# Why a wider window makes a centroid noisier: a model with two and four pixels

A centroid weights each pixel by its distance from the window centre. Widening the window around a line therefore adds pixels that carry no signal but have large lever arms for noise. For a line of total signal $S$, centred in a window of width $W$ with $n$ pixels of independent noise $\sigma$, the general statement is

$$
\delta x \approx \frac{\sigma W}{S}\sqrt{\frac{n}{12}},
$$

which grows as $W^{3/2}$ at fixed pixel pitch. Two pixels, widened to four, show this growth in closed form. They also separate the two approximations inside the formula: a sum replaced by an integral, and a noisy denominator replaced by a fixed one.

## The line, the window and the estimator

The target is a weak tungsten bar in an image-based overlay mark. Its material enters the model through the total signal $S$ alone. The signal is 10 times the noise of one pixel, so that

$$
q=\frac{\sigma}{S}
$$

has the value 0.100. The pixel pitch, referred to the wafer plane, is an assumed $p=$ 100 nm. The centroid errors calculated in nanometres below rest on this pitch and are results of the model.

The conventions are:

- The window has $n$ pixels and width $W=np$. Pixel centres lie at $x_i=pk_i$, measured from the window centre, so $\sum_i k_i=0$.
- The background has been subtracted. The remaining intensity is $I_i=s_i+e_i$, with line signal $s_i$ and noise $e_i$.
- The whole line lies in the window and is centred: $\sum_i s_i=S$ and $\sum_i x_is_i=0$.
- The noise values are independent, with mean zero and the same standard deviation $\sigma$ in every pixel.

The centroid estimate is the ratio

$$
\hat x=\frac{M}{T},\qquad M=\sum_i x_iI_i,\qquad T=\sum_i I_i .
$$

With the conventions above,

$$
M=\sum_i x_ie_i,\qquad T=S+\sum_i e_i .
$$

The shape of the line has dropped out. Any centred line with the same $S$, wholly inside the window, gives the same error.

To make the model solvable by counting, assume that the noise takes two values with equal probability:

$$
e_i=\sigma\eta_i,\qquad \eta_i=\pm1 .
$$

Its mean is zero and its standard deviation is $\sigma$, as required. Write $m=\sum_i\eta_i$ and $g=\sum_i k_i\eta_i$. Then

$$
\hat x=pq\,\frac{g}{1+mq}.
$$

The condition $nq<1$ keeps the denominator positive for every noise pattern. Exchanging the noise values of mirror-image pixels reverses $g$ and leaves $m$ unchanged, so the mean of $\hat x$ is zero. The root-mean-square (rms) error is thus the standard deviation.

## Two pixels: four noise patterns

Let the line straddle the boundary between two pixels, with signal $S/2$ in each. The pixel centres are at $k=-\tfrac12$ and $k=+\tfrac12$.

- If both noise values have the same sign, then $g=0$ and the estimate is zero.
- If the signs differ, then $g=\pm1$ and $m=0$. The estimate is $\pm pq$.

Half of the four patterns belong to the second case. The variance is therefore

$$
V_2=\frac{p^2q^2}{2}.
$$

The denominator causes no correction here: whenever the numerator differs from zero, the two noise values cancel in the total. The rms error is 7.07 nm.

## Four pixels: sixteen noise patterns

Now add one pixel on each side. The line is unchanged, the window width doubles, and the pixel centres are at $k=-\tfrac32,-\tfrac12,\tfrac12,\tfrac32$. The patterns can be grouped by $m$:

| $m$ | Number of patterns | Values of $g^2$ | Sum of $g^2$ | Total $T$ |
|---|---|---|---|---|
| 0 | 6 | 16, 16, 4, 4, 0, 0 | 40 | $S$ |
| 2 | 4 | 9, 1, 1, 9 | 20 | $S+2\sigma$ |
| −2 | 4 | 9, 1, 1, 9 | 20 | $S-2\sigma$ |
| 4 or −4 | 2 | 0, 0 | 0 | $S\pm4\sigma$ |

For the rows with $m=\pm2$, one pixel differs in sign from the other three. Four equal signs would give $g=0$; reversing the sign at $k_j$ gives $g=\mp2k_j$, hence $g^2=4k_j^2$.

Dividing the sums by 16 gives the variance:

$$
V_4=p^2q^2\left[\frac52+\frac54\left(\frac1{(1+2q)^2}+\frac1{(1-2q)^2}\right)\right].
$$

Combining the two fractions yields

$$
V_4=\frac{5p^2q^2}{2}\left[1+\frac{1+4q^2}{(1-4q^2)^2}\right].
$$

The rms error is now 23.1 nm.

## The growth factor

The ratio of the two rms errors is

$$
G=\sqrt{\frac{V_4}{V_2}}
=\sqrt{5\left[1+\frac{1+4q^2}{(1-4q^2)^2}\right]} .
$$

For the weak bar, $G=$ 3.26. As $q\to0$ the factor tends to $\sqrt{10}$, which is 3.16. The power law $W^{3/2}$ gives $2^{3/2}$ for a doubled window, or 2.83.

These three numbers mark the two approximations. The step from $2^{3/2}$ to $\sqrt{10}$ comes from the finite number of pixels. The step from $\sqrt{10}$ to $G$ comes from noise in the denominator. Both can be derived for any $n$.

## The first approximation: a fixed denominator

Expand $\hat x=M/T$ to first order in the noise. Since $M$ is already of first order, $T$ may be replaced by $S$:

$$
\hat x\approx\frac1S\sum_i x_ie_i .
$$

Independence removes the cross terms from the variance, so

$$
V_n^{(1)}=\frac{\sigma^2}{S^2}\sum_i x_i^2 .
$$

For pixels centred on the origin,

$$
\sum_i k_i^2=\frac{n(n^2-1)}{12}.
$$

With $W=np$, the first-order error becomes

$$
\sqrt{V_n^{(1)}}
=\frac{\sigma W}{S}\sqrt{\frac n{12}}\,
\sqrt{1-\frac1{n^2}} .
$$

This step uses only that the noise values are uncorrelated, with mean zero and equal variance; they need not be two-valued. It holds for even and odd $n$.

There is also an estimator for which this expression is the full answer. If $S$ is known from a calibration, use $M/S$ instead of $M/T$. This estimator is linear in the noise, and its variance is $V_n^{(1)}$ without an expansion.

## The second approximation: an integral for a sum

The last square root is the difference between pixel centres and a continuous window. Across one pixel,

$$
\int_{k-1/2}^{k+1/2}u^2\,du=k^2+\frac1{12}.
$$

An integral over the window thus counts an extra $1/12$ per pixel. Replacing the sum by the integral changes $n(n^2-1)/12$ into $n^3/12$ and gives the general statement.

The factor $\sqrt{1-1/n^2}$ tends to one for large $n$. At small $n$ it makes the first-order error grow faster than $W^{3/2}$. Treating $n$ as continuous at fixed pitch, the local exponent is

$$
\frac{d\ln\sqrt{V_n^{(1)}}}{d\ln W}
=\frac32+\frac1{n^2-1}.
$$

From two to four pixels the finite-pixel factor supplies

$$
\sqrt{\frac{1-1/16}{1-1/4}}=\sqrt{\frac54},
$$

and $2^{3/2}\sqrt{5/4}=\sqrt{10}$, in agreement with the small model.

## Restoring the noisy denominator for any window

The counting can be extended to any $n\ge2$ with $nq<1$. Hold $m$ fixed and average over all patterns with that value. Every pair of different pixels then has the same mean product $\rho=\langle\eta_i\eta_j\rangle_m$. Squaring $m=\sum_i\eta_i$ gives

$$
m^2=n+n(n-1)\rho .
$$

Because $\sum_i k_i=0$, the sum of $k_ik_j$ over different pixels is $-\sum_i k_i^2$. Hence

$$
\langle g^2\rangle_m=(1-\rho)\sum_i k_i^2
=\frac{n(n^2-1)}{12}\,\frac{n^2-m^2}{n(n-1)} .
$$

Let $j$ be the number of positive noise values. Then $m=2j-n$, the probability is $\binom nj/2^n$, and $n^2-m^2=4j(n-j)$. The variance is

$$
V_n=p^2q^2\,\frac{n+1}{3}
\sum_{j=1}^{n-1}\frac{\binom nj}{2^n}
\frac{j(n-j)}{[1+(2j-n)q]^2}.
$$

For $n=2$ and $n=4$ this returns the two results found by listing patterns.

The direction of the correction follows by pairing $m$ with $-m$:

$$
\frac1{(1+mq)^2}+\frac1{(1-mq)^2}
=\frac{2(1+m^2q^2)}{(1-m^2q^2)^2}>2
\qquad(m\ne0,\ |m|q<1).
$$

For $n>2$, some patterns have both $m\ne0$ and $g\ne0$. The noisy denominator then raises the variance above its first-order value.

To find the leading increase, expand $(1+mq)^{-2}=1-2mq+3m^2q^2+\cdots$. The odd term averages to zero. The two moments needed are $\langle m^2\rangle=n$ and $\langle m^4\rangle=3n^2-2n$. They give

$$
\frac{V_n}{V_n^{(1)}}=1+3(n-2)q^2+O(q^4)
$$

at fixed $n$. The increase vanishes for two pixels, as the direct count showed, and starts as $6q^2$ for four.

## Numbers for the weak bar

The table uses the same $S$, $\sigma$ and pitch throughout. “General” is the opening formula, “first order” includes the finite-pixel factor, and “full ratio” uses $V_n$ with two-valued noise.

| Pixels $n$ | Width $W$ (nm) | General (nm) | First order (nm) | Full ratio (nm) |
|---|---|---|---|---|
| 2 | 200 | 8.16 | 7.07 | 7.07 |
| 4 | 400 | 23.1 | 22.4 | 23.1 |
| 6 | 600 | 42.4 | 41.8 | 44.8 |
| 8 | 800 | 65.3 | 64.8 | 72.6 |

At two pixels the general formula is too high, because it replaces a sum over two points by an integral. At eight pixels it is too low, because it neglects noise in the total signal. The full-ratio error there exceeds the first-order error by 12.0 %.

At four pixels the general formula and the full ratio differ by 0.11 %. This agreement is a cancellation. The finite-pixel factor multiplies the variance by 0.938, while the noisy denominator multiplies it by 1.06. The product of the two is close to one.

$q$ varies along the horizontal axis of the plot, and each curve holds $n$ fixed and shows the full-ratio rms error for two-valued noise, divided by the general formula. The two-pixel curve stays flat below one, while the other three start below one and rise through it, at a smaller $q$ the wider the window. The four-pixel curve happens to cross close to the weak bar's $q=$ 0.100.

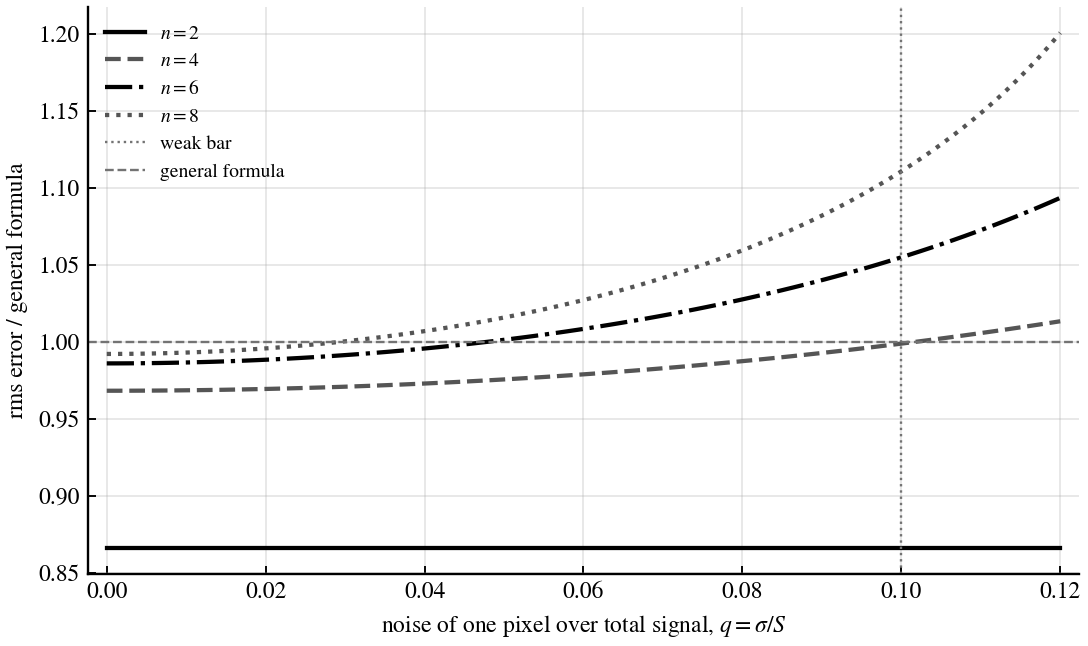

The $W^{3/2}$ law therefore needs two conditions: $n^2\gg1$, so that the sum approaches the integral, and $nq^2\ll1$, so that the total noise $\sigma\sqrt n$ stays small compared with $S$. Widening the window helps the first condition and harms the second. At fixed $q$, an unlimited increase of $n$ cannot satisfy both.

## What changes with Gaussian noise

The first-order formula has the same form for Gaussian noise, but the rms error of the full ratio does not. The quantities $M$ and $T$ are then jointly Gaussian, with covariance $\sigma^2\sum_i x_i=0$. They are independent, and so

$$
\langle\hat x^2\rangle=\langle M^2\rangle\left\langle\frac1{T^2}\right\rangle .
$$

Let $f(T)$ be the probability density of $T$. Its mean is $S>\sigma$, so $f$ increases between $0$ and $\sigma$. For $0<\varepsilon<\sigma$,

$$
\int_\varepsilon^\sigma\frac{f(T)}{T^2}\,dT
\ge f(0)\left(\frac1\varepsilon-\frac1\sigma\right).
$$

The right side diverges as $\varepsilon\to0$, since $f(0)>0$. The full ratio has an infinite mean-square error for every $n\ge2$, however small $q$ is. Rare totals near zero cause the divergence.

The first-order result keeps two precise meanings. It is the standard deviation of the calibrated estimator $M/S$. It also gives the width of the limiting distribution of the ratio: at fixed $n$ and $q\to0$, $T/S$ tends to one in probability, and $\hat x/(pq)$ tends in distribution to a Gaussian of variance $n(n^2-1)/12$. The two-valued model has a finite rms error because $nq<1$ keeps its total away from zero.

## Using the result

To estimate the noise of a centred line at fixed pitch:

1. Find $q=\sigma/S$ from the total line signal, after background subtraction.
2. Count the pixels in the window, including those without line signal.
3. Evaluate $pq\sqrt{n(n^2-1)/12}$. This retains the finite-pixel factor.
4. Check $3(n-2)q^2$. In the two-valued model this is the leading fractional increase of the variance caused by the denominator.
5. If $S$ is known independently, use $M/S$ to remove the noise of the denominator.

Reducing the window lowers the error as long as the whole line remains inside and centred. Once the window cuts the line, $S$ changes and the premise of these formulas is lost.

## Problems

**1. A line off centre.** In the four-pixel window, the whole signal falls on the pixel at $x_0=p/2$. Find the first-order error of the ratio $M/T$.

*Solution.* Expanding about the true position gives $\hat x-x_0\approx S^{-1}\sum_i(x_i-x_0)e_i$. The distances from the line are $-2p,-p,0,p$, and their squares add to $6p^2$. The error is $pq\sqrt6$, or 24.5 nm, compared with 22.4 nm for the centred line. In general, the sum of squares increases by $nx_0^2$.

**2. A tolerance near the boundary.** The permitted rms error is 43 nm. Which of the four tabulated windows is the widest that meets it, when the full ratio and two-valued noise are used?

*Solution.* The general formula would accept six pixels, with 42.4 nm. The full ratio gives 44.8 nm and rejects them. The widest permitted window in the table has four pixels.

**3. Finer pixels in the same window.** Let the noise variance of one pixel be proportional to its width, $\sigma^2=\Gamma p$, with $\Gamma$ and $S$ fixed. Does a finer pitch increase the first-order error?

*Solution.* Insert $\sigma^2=\Gamma W/n$ into the first-order variance:

$$
V_n^{(1)}=\frac{\Gamma W^3}{12S^2}\left(1-\frac1{n^2}\right).
$$

At fixed $W$, the error approaches a finite limit as the pitch decreases. That limit grows as $W^{3/2}$. If $\sigma$ per pixel stayed fixed instead, the first-order error at fixed $W$ would grow as $\sqrt n$ for large $n$.